# Constant-resistance T-coil: series resistance in the pad load

## Circuit and conventions

Two lumped, lossless half-windings, each of inductance $L$, run from the input through a centre tap to a termination $R$. Their mutual inductance $M=kL$ is positive when the fluxes of a through current aid. A capacitance $C_B$ bridges the two ends. The protected pad loads the tap to ground with $Z_t=r+1/(sC)$.

The circuit is linear and signals vary as $e^{st}$, with $s=j\omega$. The source $V_s$ has resistance $R$, which is also the reference for the input reflection coefficient $\Gamma$.

**Assumption examined:** the load is a pure capacitance, $r=0$.

## Where it enters

Split the drive into even and odd parts.

- Even: $C_B$ carries no current, the fluxes oppose, and both halves feed $Z_t$.
- Odd: the tap and the midpoint of the bridge are at ground, and the fluxes aid.

Each end then presents

$$Z_e=s(L-M)+\frac{2}{sC}+2r,\qquad \frac1{Z_o}=\frac{1}{s(L+M)}+2sC_B .$$

The input reflection is the mean of the two modal reflections:

$$\Gamma=\frac12\left(\frac{Z_e-R}{Z_e+R}+\frac{Z_o-R}{Z_o+R}\right)=\frac{Z_eZ_o-R^2}{(Z_e+R)(Z_o+R)} .$$

An input impedance $R$ at all frequencies requires $Z_e=R^2/Z_o$. Match powers of $s$:

$$s^{-1}:\ L+M=\frac{R^2C}{2},\qquad s^{1}:\ L-M=2R^2C_B,\qquad s^{0}:\ r=0 .$$

The assumption is the third condition. No choice of $L$, $M$ or $C_B$ can replace it. The other two leave one free parameter, $z>0$:

$$C_B=\frac{C}{16z^2},\qquad L=\frac{CR^2}{4}\left(1+\frac1{4z^2}\right),\qquad k=\frac{4z^2-1}{4z^2+1} .$$

## First correction

Keep these values and let $r>0$. Define

$$\varepsilon=\frac{2r}{R},\qquad \omega_0=\frac{4z}{RC},\qquad x=\frac1{2z}\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right).$$

Then $Z_e=R(\varepsilon+jx)$ and $Z_o=R/(jx)$, so

$$\Gamma=\frac{\varepsilon}{(1+jx)(1+\varepsilon+jx)} .$$

To first order in $\varepsilon$,

$$\boxed{\Gamma_1=\frac{2r/R}{(1+jx)^2}}$$

- Error: $\Gamma_1/\Gamma-1=\varepsilon/(1+jx)$, at most $\varepsilon$ in magnitude.
- Low frequency: $\Gamma_1\to-\omega^2rRC^2/2$, independent of $z$.
- Peak: $|\Gamma|=\varepsilon/(1+\varepsilon)$ at $\omega_0$. Changing $z$ moves the peak without lowering it.

The even drive $V_s/2$ sends a total current $V_s/(Z_e+R)$ into the load, and the odd drive sends none. The voltage across $C$ is therefore

$$V_C=\frac{V_s/2}{1+2z(1+\varepsilon)\,s/\omega_0+s^2/\omega_0^2} .$$

Thus $z$ is the damping at $r=0$. The resistance raises it to $z(1+\varepsilon)$ and leaves $\omega_0$ unchanged.

## Size for a 56 Gb/s receiver

Place the whole pad loading, $C$ = 150 fF, at the tap. Assume two-level signalling, so the Nyquist frequency is 28 GHz. Assume also the model values $R$ = 50 Ω, $z^2$ = 0.5 and $r$ = 5 Ω.

The design is $L$ = 141 pH, $k$ = 0.333 and $C_B$ = 18.8 fF, with $\varepsilon$ = 0.20.

| Frequency | $\lvert\Gamma_1\rvert$ | $\lvert\Gamma\rvert$ | Return loss, $-20\log_{10}\lvert\Gamma\rvert$ |
|---|---|---|---|
| Nyquist | 0.0831 | 0.0764 | 22.3 dB |
| $\omega_0/2\pi$ = 60.0 GHz | 0.200 | 0.167 | 15.6 dB |

The model's damping rises from 0.707 to 0.849. Without the coil, $Z_t$ in parallel with $R$ reflects $-sRC/[2+sC(R+2r)]$, of magnitude 0.517 at Nyquist. The coil leaves 15% of that amplitude.

The exact $|\Gamma|$ is compared with the first-order $|\Gamma_1|$ and with the reflection without the coil, as functions of frequency for $R$ = 50 Ω, $C$ = 150 fF, $r$ = 5 Ω and $z^2$ = 0.5. Both T-coil curves peak at 60.0 GHz, where $|\Gamma_1|$ is too high by the factor $1+\varepsilon$, and they merge far from the peak. The coil lowers the reflection over the whole range, and at low frequency its residual reflection falls as $\omega^2$, against $\omega$ without it.

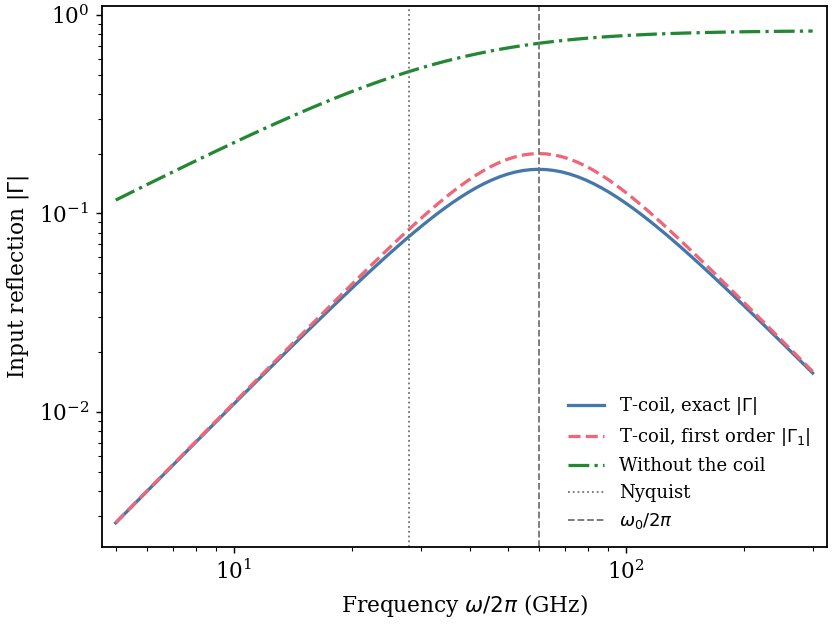

## Restoring the match

A resistor $R_B$ across the bridge adds $2/R_B$ to $1/Z_o$. The $s^0$ condition becomes $r=R^2/R_B$, met here by $R_B$ = 500 Ω. Then $\Gamma=0$ at all frequencies. Since $Z_e$ is unchanged, the damping stays at $z(1+\varepsilon)$.